\section*{Wigner's sum for the reduced rotation matrix}

\subsection*{1. Premises and conventions}

\textbf{Angular momentum.} Angular momenta are in units of $\hbar$. The components $J_x,J_y,J_z$ are Hermitian and obey $[J_x,J_y]=iJ_z$ and its cyclic permutations. Put $J_\pm=J_x\pm iJ_y$.

\textbf{Basis.} Let $2j$ be a non-negative integer. A multiplet is a set of orthonormal states $|j\,m\rangle$, $m=j,j-1,\dots,-j$, with the Condon--Shortley phases:
\begin{equation}\label{eq:ladder}
\begin{aligned}
J_z|j\,m\rangle&=m\,|j\,m\rangle,\\
J_\pm|j\,m\rangle&=\sqrt{(j\mp m)(j\pm m+1)}\;|j\,m\pm1\rangle .
\end{aligned}
\end{equation}
The roots are non-negative. In a matrix the first index labels the row, and rows and columns run from $m=j$ down to $m=-j$.

\textbf{Rotations.} Rotations are active: the state turns and the axes stay fixed. A right-handed rotation by $\theta$ about a unit vector $\mathbf e$ is represented by $\exp(-i\theta\,\mathbf e\cdot\mathbf J)$. The Euler angles denote a rotation by $\gamma$ about $z$, then by $\beta$ about $y$, then by $\alpha$ about $z$:
\begin{equation}\label{eq:euler}
R(\alpha,\beta,\gamma)=e^{-i\alpha J_z}\,e^{-i\beta J_y}\,e^{-i\gamma J_z}.
\end{equation}

\textbf{Rotation matrix.} By \eqref{eq:ladder} each component of $\mathbf J$ maps the span of the multiplet into itself. So does $R$, which defines the matrix $D^j$:
\begin{equation}\label{eq:Ddef}
\begin{aligned}
R\,|j\,m\rangle&=\sum_{m'}|j\,m'\rangle\,D^j_{m'm}(\alpha,\beta,\gamma),\\
D^j_{m'm}&=\langle j\,m'|R|j\,m\rangle .
\end{aligned}
\end{equation}
Throughout, $0!=1$, and a zeroth power equals $1$ even when its base vanishes.

\subsection*{2. Reduction to one angle}

In \eqref{eq:Ddef} the right-hand factor of $R$ acts on an eigenket of $J_z$ and gives $e^{-im\gamma}$. The left-hand factor acts on an eigenbra and gives $e^{-im'\alpha}$. Hence
\begin{equation}\label{eq:Dd}
\begin{aligned}
D^j_{m'm}(\alpha,\beta,\gamma)&=e^{-im'\alpha}\,d^j_{m'm}(\beta)\,e^{-im\gamma},\\
d^j_{m'm}(\beta)&=\langle j\,m'|e^{-i\beta J_y}|j\,m\rangle .
\end{aligned}
\end{equation}
The matrix $d^j$ is the reduced rotation matrix. Its exponent is
\begin{equation}\label{eq:gen}
-i\beta J_y=-\frac{\beta}{2}\,(J_+-J_-).
\end{equation}
Two consequences follow.

First, by \eqref{eq:ladder} the matrix of $J_+$ is real and that of $J_-$ is its transpose. The exponent is therefore real and antisymmetric, and $d^j$ is real and orthogonal:
\begin{equation}\label{eq:orth}
\begin{gathered}
d^j_{m'm}(-\beta)=d^j_{mm'}(\beta),\\
\sum_{m'}d^j_{m'm_1}(\beta)\,d^j_{m'm_2}(\beta)=\delta_{m_1m_2}.
\end{gathered}
\end{equation}

Second, $d^j$ is the exponential series of a finite matrix whose entries are fixed by \eqref{eq:ladder}. Any orthonormal set of states that obeys \eqref{eq:ladder} thus gives the same $d^j$, whatever the states are built from. We are free to choose the realisation. We choose $2j$ spins $\tfrac12$, in which the exponential factorises.

\subsection*{3. One spin $\tfrac12$}

Write $|{\uparrow}\rangle$ and $|{\downarrow}\rangle$ for $m=\tfrac12$ and $m=-\tfrac12$. Equation \eqref{eq:ladder} gives $\mathbf J=\boldsymbol\sigma/2$, with the Pauli matrices
\begin{equation}
\sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad
\sigma_y=\begin{pmatrix}0&-i\\i&0\end{pmatrix},\quad
\sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
\end{equation}
Abbreviate
\begin{equation}\label{eq:uv}
u=\cos\frac{\beta}{2},\qquad v=\sin\frac{\beta}{2}.
\end{equation}
Since $\sigma_y^2=1$, the even terms of the exponential series sum to $u$ times the unit matrix, and the odd terms sum to $-iv\sigma_y$:
\begin{equation}\label{eq:half}
U\equiv e^{-i\beta\sigma_y/2}=u-iv\sigma_y
=\begin{pmatrix}u&-v\\v&u\end{pmatrix}.
\end{equation}
Read column by column,
\begin{equation}\label{eq:halfkets}
U|{\uparrow}\rangle=u|{\uparrow}\rangle+v|{\downarrow}\rangle,\qquad
U|{\downarrow}\rangle=-v|{\uparrow}\rangle+u|{\downarrow}\rangle .
\end{equation}
A spin keeps its orientation with amplitude $u$. It goes from up to down with amplitude $v$, and from down to up with amplitude $-v$.

\subsection*{4. The multiplet from $2j$ symmetrised spins}

For $j=0$ the generator vanishes and $d^0_{00}=1$. For $j>0$ take $n=2j$ spins $\tfrac12$ on sites $k=1,\dots,n$, and set
\begin{equation}\label{eq:total}
\mathbf J=\frac12\sum_{k=1}^{n}\boldsymbol\sigma^{(k)} .
\end{equation}
Operators on different sites commute, so this sum obeys the commutation rules of Section~1. The operator $J_+$ is a sum of $n$ terms. The $k$th term turns a down spin at site $k$ up, with coefficient $1$, and annihilates a state whose spin $k$ is already up. The terms of $J_-$ do the reverse.

Label a product state by the set $A$ of sites whose spin is up, and call it $|A\rangle$. These $2^n$ states are orthonormal. Let $|A|$ be the number of sites in $A$. For $p=0,1,\dots,n$ define the symmetric sum
\begin{equation}\label{eq:sigma}
|\Sigma_p\rangle=\sum_{|A|=p}|A\rangle,\qquad
\langle\Sigma_{p'}|\Sigma_p\rangle=\binom{n}{p}\,\delta_{p'p}.
\end{equation}
The squared norm is the number of terms. Sums with different $p$ share no term and are orthogonal.

\textbf{Action of $J_z$.} Every term has $p$ spins up and $n-p$ spins down, so
\begin{equation}\label{eq:Jzsigma}
J_z|\Sigma_p\rangle=\Bigl(p-\frac n2\Bigr)|\Sigma_p\rangle .
\end{equation}

\textbf{Action of $J_\pm$.} The operator $J_+$ adds one site to $A$ in every possible way. A given set of $p+1$ sites arises from $p+1$ sets of $p$ sites, one for each site that can be removed from it. Likewise $J_-$ removes one site. A given set of $p-1$ sites arises from $n-p+1$ sets of $p$ sites, one for each site outside it. Therefore
\begin{equation}\label{eq:Jpmsigma}
\begin{aligned}
J_+|\Sigma_p\rangle&=(p+1)\,|\Sigma_{p+1}\rangle,\\
J_-|\Sigma_p\rangle&=(n-p+1)\,|\Sigma_{p-1}\rangle,
\end{aligned}
\end{equation}
where the empty sums $|\Sigma_{n+1}\rangle$ and $|\Sigma_{-1}\rangle$ are zero.

\textbf{Normalisation.} Define
\begin{equation}\label{eq:state}
|j\,m\rangle=\binom{n}{p}^{-1/2}|\Sigma_p\rangle,\qquad
p=j+m,\quad n-p=j-m .
\end{equation}
These states are orthonormal by \eqref{eq:sigma}, and their $J_z$ eigenvalue is $m$ by \eqref{eq:Jzsigma}. Neighbouring binomial coefficients have the ratios
\begin{equation}
\binom{n}{p+1}\Big/\binom{n}{p}=\frac{n-p}{p+1},\qquad
\binom{n}{p-1}\Big/\binom{n}{p}=\frac{p}{n-p+1}.
\end{equation}
Inserting their square roots in \eqref{eq:Jpmsigma} gives
\begin{equation}
\begin{aligned}
J_+|j\,m\rangle&=\sqrt{(n-p)(p+1)}\;|j\,m+1\rangle,\\
J_-|j\,m\rangle&=\sqrt{p\,(n-p+1)}\;|j\,m-1\rangle .
\end{aligned}
\end{equation}
With $p=j+m$ and $n-p=j-m$ this is \eqref{eq:ladder}, phases included. By Section~2 the states \eqref{eq:state} may be used to compute $d^j$.

\subsection*{5. The amplitude between two product states}

The terms of $J_y$ in \eqref{eq:total} commute with one another. The exponential of their sum is thus the product of their exponentials:
\begin{equation}\label{eq:factor}
e^{-i\beta J_y}=U\otimes U\otimes\dots\otimes U=U^{\otimes n}.
\end{equation}
Put $p=j+m$ and $p'=j+m'$. Equations \eqref{eq:Dd}, \eqref{eq:state} and \eqref{eq:factor} give
\begin{equation}\label{eq:double}
d^j_{m'm}=\left[\binom{n}{p}\binom{n}{p'}\right]^{-1/2}
\sum_{|A'|=p'}\;\sum_{|A|=p}\langle A'|U^{\otimes n}|A\rangle .
\end{equation}
Each term is a product of $n$ one-spin amplitudes from \eqref{eq:halfkets}. To evaluate it, sort the sites into four classes by their orientation in $A$ and in $A'$.

Let $s$ be the number of sites that are up in $A$ and down in $A'$. The other $p-s$ sites of $A$ are up in both. The set $A'$ has $p'$ sites, so $p'-(p-s)$ sites are down in $A$ and up in $A'$. Of the $n-p'$ sites that are down in $A'$, $s$ are up in $A$, and the remaining $n-p'-s$ are down in both. The single integer $s$ therefore fixes all four sizes:
\begin{equation}\label{eq:classes}
\begin{array}{cccc}
\text{in }A&\text{in }A'&\text{amplitude}&\text{number of sites}\\ \hline
\uparrow&\uparrow&u&p-s=j+m-s\\
\uparrow&\downarrow&v&s\\
\downarrow&\uparrow&-v&p'-p+s=m'-m+s\\
\downarrow&\downarrow&u&n-p'-s=j-m'-s
\end{array}
\end{equation}
The four sizes are integers and add up to $2j$. Multiplying the amplitudes,
\begin{equation}\label{eq:amp}
\langle A'|U^{\otimes n}|A\rangle
=(-1)^{m'-m+s}\,u^{2j+m-m'-2s}\,v^{m'-m+2s}.
\end{equation}
The power of $u$ counts the spins that keep their orientation, and the power of $v$ counts those that flip. The sign counts the flips from down to up.

\subsection*{6. Counting the pairs}

All pairs $(A,A')$ with the same $s$ contribute the same amplitude \eqref{eq:amp}. A pair assigns every site to one of the four classes. Conversely, such an assignment determines the pair: $A$ is the union of the first and second classes, and $A'$ is the union of the first and third. The number of pairs with given $s$ is therefore the multinomial coefficient
\begin{equation}\label{eq:count}
N_s=\frac{(2j)!}{(j+m-s)!\;s!\;(m'-m+s)!\;(j-m'-s)!}.
\end{equation}
A value of $s$ occurs when none of the four sizes is negative, that is for $s_-\le s\le s_+$ with
\begin{equation}\label{eq:range}
s_-=\max(0,\,m-m'),\qquad s_+=\min(j+m,\,j-m').
\end{equation}
The difference $s_+-s_-$ is the least of the four differences between an upper and a lower bound. The number of terms is thus
\begin{equation}\label{eq:terms}
s_+-s_-+1=1+\min(j+m,\;j-m,\;j+m',\;j-m'),
\end{equation}
which is at least $1$. The normalisation factor in \eqref{eq:double} is
\begin{equation}\label{eq:norm}
\left[\binom{n}{p}\binom{n}{p'}\right]^{-1/2}
=\frac{\sqrt{(j+m')!\,(j-m')!\,(j+m)!\,(j-m)!}}{(2j)!}.
\end{equation}

\subsection*{7. Result}

Multiply \eqref{eq:amp} by \eqref{eq:count}, sum over $s$, and multiply by \eqref{eq:norm}. The factor $(2j)!$ cancels, leaving Wigner's sum:
\begin{equation}\label{eq:wigner}
\boxed{\begin{aligned}
d^j_{m'm}(\beta)={}&\sqrt{(j+m')!\,(j-m')!\,(j+m)!\,(j-m)!}\\
&\times\sum_{s=s_-}^{s_+}
\frac{(-1)^{m'-m+s}\,\bigl(\cos\frac\beta2\bigr)^{2j+m-m'-2s}\,\bigl(\sin\frac\beta2\bigr)^{m'-m+2s}}
{(j+m-s)!\;s!\;(m'-m+s)!\;(j-m'-s)!}.
\end{aligned}}
\end{equation}
The full matrix is $D^j_{m'm}=e^{-im'\alpha}\,d^j_{m'm}(\beta)\,e^{-im\gamma}$, by \eqref{eq:Dd}. The result holds for every integer or half-integer $j\ge0$ and all real angles, with the phases \eqref{eq:ladder} and the active rotation \eqref{eq:euler}. For $j=0$ its single term equals $1$, as required. Each element of $d^j$ is a homogeneous polynomial of degree $2j$ in $u$ and $v$.

\subsection*{8. Consequences}

\textbf{Symmetries.} The replacement $(m',m)\to(-m,-m')$ leaves $m'-m$ unchanged and interchanges the first and last factorials in the denominator of \eqref{eq:wigner}. The sum is unchanged. Next interchange $m$ and $m'$, and write the summation index of the new sum as $m'-m+s$. The powers and factorials return to those of \eqref{eq:wigner}, while the sign becomes $(-1)^s$. Hence
\begin{equation}\label{eq:sym}
d^j_{m'm}(\beta)=d^j_{-m,-m'}(\beta)=(-1)^{m'-m}\,d^j_{mm'}(\beta).
\end{equation}

\textbf{Special angles.} At $\beta=0$ we have $v=0$. A non-zero term needs both flip classes in \eqref{eq:classes} to be empty, so $s=0$ and $m'=m$. At $\beta=\pi$ we have $u=0$. The other two classes must then be empty, so $s=j+m=j-m'$. In both cases the factorials cancel against the root. Finally, $\beta\to\beta+2\pi$ reverses the signs of $u$ and $v$, and the degree is $2j$. Thus
\begin{equation}\label{eq:special}
\begin{gathered}
d^j_{m'm}(0)=\delta_{m'm},\qquad
d^j_{m'm}(\pi)=(-1)^{j-m}\,\delta_{m',-m},\\
d^j_{m'm}(\beta+2\pi)=(-1)^{2j}\,d^j_{m'm}(\beta).
\end{gathered}
\end{equation}

\textbf{Outer columns.} For $m=\pm j$ the sum has one term, by \eqref{eq:terms}. It is $s=j-m'$ for $m=j$, and $s=0$ for $m=-j$:
\begin{equation}\label{eq:edge}
\begin{aligned}
d^j_{m'j}&=\binom{2j}{j+m'}^{1/2}u^{j+m'}\,v^{j-m'},\\
d^j_{m',-j}&=(-1)^{j+m'}\binom{2j}{j+m'}^{1/2}u^{j-m'}\,v^{j+m'}.
\end{aligned}
\end{equation}
The squares form a binomial distribution, in which each of the $2j$ spins flips independently with probability $v^2$.

\textbf{The case $j=1$.} The central element has two terms and every other element has one. With $2uv=\sin\beta$ and $u^2-v^2=\cos\beta$,
\begin{equation}\label{eq:one}
d^1(\beta)=\begin{pmatrix}
\frac{1+\cos\beta}{2}&-\frac{\sin\beta}{\sqrt2}&\frac{1-\cos\beta}{2}\\[4pt]
\frac{\sin\beta}{\sqrt2}&\cos\beta&-\frac{\sin\beta}{\sqrt2}\\[4pt]
\frac{1-\cos\beta}{2}&\frac{\sin\beta}{\sqrt2}&\frac{1+\cos\beta}{2}
\end{pmatrix}.
\end{equation}

\textbf{Meaning of a column.} Put $V=e^{-i\beta J_y}$, $Z(\beta)=V^\dagger J_zV$ and $X(\beta)=V^\dagger J_xV$. The commutation rules give
\begin{equation}
\frac{dZ}{d\beta}=iV^\dagger[J_y,J_z]V=-X,\qquad
\frac{dX}{d\beta}=iV^\dagger[J_y,J_x]V=Z .
\end{equation}
The initial values are $Z(0)=J_z$ and $X(0)=J_x$. Solving, and then reversing the sign of $\beta$ for the second line,
\begin{equation}\label{eq:vector}
\begin{aligned}
V^\dagger J_zV&=J_z\cos\beta-J_x\sin\beta,\\
VJ_zV^\dagger&=J_z\cos\beta+J_x\sin\beta=\mathbf e\cdot\mathbf J,
\end{aligned}
\end{equation}
where now $\mathbf e=(\sin\beta,0,\cos\beta)$. The second line shows that $V|j\,m\rangle$ is an eigenstate of $\mathbf e\cdot\mathbf J$ with eigenvalue $m$. Column $m$ of $d^j$ lists its components along the states $|j\,m'\rangle$. By the Born rule, a measurement of $J_z$ in this state gives $m'$ with probability
\begin{equation}\label{eq:prob}
P(m'|m)=\bigl[d^j_{m'm}(\beta)\bigr]^2 .
\end{equation}
These probabilities sum to $1$ by \eqref{eq:orth}.

\textbf{Moments.} The mean of $m'$ is $\langle j\,m|Z|j\,m\rangle$, and the mean of $m'^2$ is $\langle j\,m|Z^2|j\,m\rangle$. By \eqref{eq:ladder}, the operators $J_x$ and $J_xJ_z+J_zJ_x$ have zero diagonal elements, and
\begin{equation}
\langle j\,m|J_x^2|j\,m\rangle
=\tfrac14\langle j\,m|J_+J_-+J_-J_+|j\,m\rangle
=\tfrac12\bigl[j(j+1)-m^2\bigr].
\end{equation}
The first line of \eqref{eq:vector} then gives the mean and the variance:
\begin{equation}\label{eq:moments}
\begin{aligned}
\sum_{m'}m'\,P(m'|m)&=m\cos\beta,\\
\sum_{m'}(m'-m\cos\beta)^2\,P(m'|m)&=\tfrac12\bigl[j(j+1)-m^2\bigr]\sin^2\beta .
\end{aligned}
\end{equation}

\subsection*{9. Illustration: Mn$^{2+}$ in MgO in a tilted field}

\textbf{Model.} Treat the ion as a spin $S=\tfrac52$, so that $\mathbf J=\mathbf S$ and $j=\tfrac52$. Take $z$ along the crystal direction $[001]$ and $x$ along $[100]$. A field $B=1$~T is tilted from $z$ towards $x$ by $\beta=30^\circ$. The model Hamiltonian is the Zeeman term
\begin{equation}\label{eq:H}
H=g\mu_BB\,(S_z\cos\beta+S_x\sin\beta),
\end{equation}
with $\mu_B$ the Bohr magneton and an assumed isotropic factor $g=2$. The model has no crystal-field or hyperfine term, and the results below are those of the model.

By \eqref{eq:vector}, $H=g\mu_BB\,VS_zV^\dagger$. Its eigenstates and energies are
\begin{equation}
|\psi_m\rangle=\sum_{m'}|\tfrac52\,m'\rangle\,d^{5/2}_{m'm}(\beta),\qquad
E_m=g\mu_BB\,m .
\end{equation}
The six levels are equally spaced by $0.116$~meV, and $m=-\tfrac52$ is the lowest. The eigenstates depend on $\beta$ through $u=0.9659$ and $v=0.2588$, and are independent of $g$ and $B$.

\textbf{One element in full.} For $m'=m=\tfrac12$, equation \eqref{eq:range} gives $s=0,1,2$. The root in \eqref{eq:wigner} is $3!\,2!=12$, so
\begin{equation}
\begin{aligned}
d^{5/2}_{1/2,1/2}
&=12\left[\frac{u^5}{3!\,0!\,0!\,2!}-\frac{u^3v^2}{2!\,1!\,1!\,1!}+\frac{uv^4}{1!\,2!\,2!\,0!}\right]\\
&=u^5-6u^3v^2+3uv^4\\
&=0.8409-0.3622+0.0130=0.4916.
\end{aligned}
\end{equation}
The other five elements of this column follow in the same way:
\begin{equation}
\begin{aligned}
d^{5/2}_{5/2,1/2}&=\sqrt{10}\,u^3v^2,\\
d^{5/2}_{3/2,1/2}&=\sqrt2\,(-2u^4v+3u^2v^3),\\
d^{5/2}_{-1/2,1/2}&=3u^4v-6u^2v^3+v^5,\\
d^{5/2}_{-3/2,1/2}&=\sqrt2\,(3u^3v^2-2uv^4),\\
d^{5/2}_{-5/2,1/2}&=\sqrt{10}\,u^2v^3 .
\end{aligned}
\end{equation}

\textbf{The whole matrix.} With rows $m'$ and columns $m$ running from $\tfrac52$ to $-\tfrac52$, equation \eqref{eq:wigner} gives
\begin{equation}\label{eq:matrix}
d^{5/2}=\left(\begin{array}{rrrrrr}
0.8409&-0.5038&0.1909&-0.0512&0.0097&-0.0012\\
0.5038&0.5994&-0.5686&0.2439&-0.0635&0.0097\\
0.1909&0.5686&0.4916&-0.5800&0.2439&-0.0512\\
0.0512&0.2439&0.5800&0.4916&-0.5686&0.1909\\
0.0097&0.0635&0.2439&0.5686&0.5994&-0.5038\\
0.0012&0.0097&0.0512&0.1909&0.5038&0.8409
\end{array}\right).
\end{equation}
As \eqref{eq:sym} requires, the matrix is symmetric about its antidiagonal, and transposition multiplies an entry by $(-1)^{m'-m}$.

\textbf{Spin projection on $[001]$.} Squaring the last and the third column gives the probabilities \eqref{eq:prob} for the ground state $|\psi_{-5/2}\rangle$ and for the state $|\psi_{1/2}\rangle$:
\begin{equation}
\begin{array}{r|cc}
m'&P(m'|{-\tfrac52})&P(m'|\tfrac12)\\ \hline
5/2&0.000001&0.036446\\
3/2&0.000094&0.323340\\
1/2&0.002617&0.241702\\
-1/2&0.036446&0.336423\\
-3/2&0.253812&0.059473\\
-5/2&0.707030&0.002617
\end{array}
\end{equation}

The ground state follows the binomial law of \eqref{eq:edge}, with five spins and flip probability $v^2=0.0670$. It retains $m'=-\tfrac52$ with probability $u^{10}=0.7070$. The tabulated distribution has mean $-2.1651$ and variance $0.3125$, equal to the values $-\tfrac52\cos\beta$ and $\tfrac54\sin^2\beta$ from \eqref{eq:moments}.

For $|\psi_{1/2}\rangle$ the tabulated distribution has mean $0.4330$ and variance $1.0625$, equal to $\tfrac12\cos\beta$ and $\tfrac{17}{4}\sin^2\beta$. In the amplitude for $m'=\tfrac12$ the term $s=1$, with one flip in each direction, has the opposite sign to the term without flips. At this tilt the outcome $m'=\tfrac12$ has probability $0.242$, less than either neighbour: $0.323$ for $m'=\tfrac32$ and $0.336$ for $m'=-\tfrac12$.

The cancellation between the terms of $d^{5/2}_{1/2,1/2}$ depends on the tilt, as the figure shows by following these three probabilities for $|\psi_{1/2}\rangle$ from $\beta=0$ to $\beta=\pi$, with the value $30^\circ$ marked. The probability of $m'=\tfrac12$ starts at $1$, drops below both neighbours, and vanishes at $\beta=46.4^\circ$ and $106.9^\circ$, where the term $s=1$ cancels the other two exactly. At $\beta=\pi$ the outcome $m'=-\tfrac12$ is certain, as \eqref{eq:special} requires.

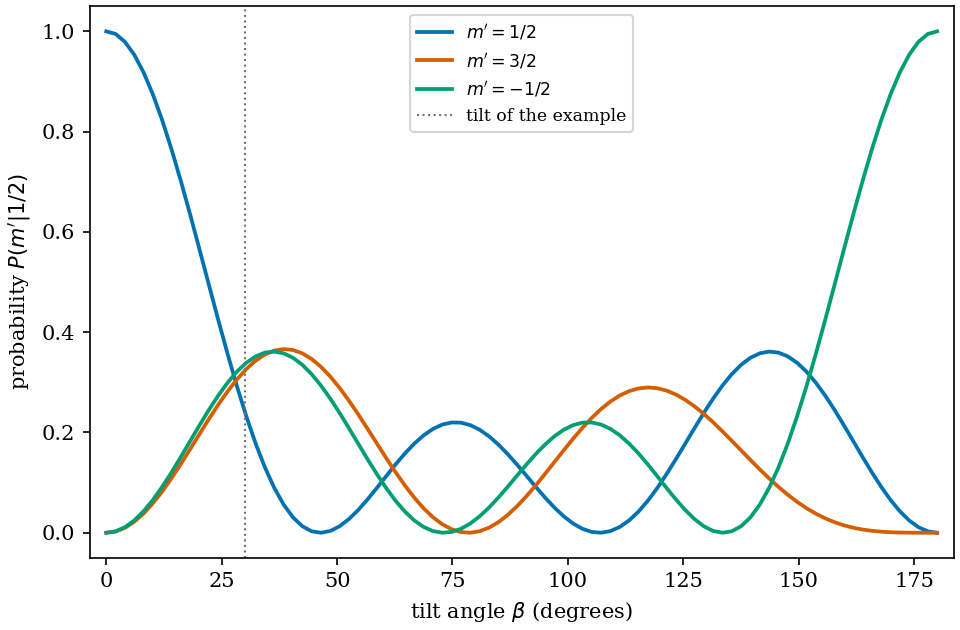

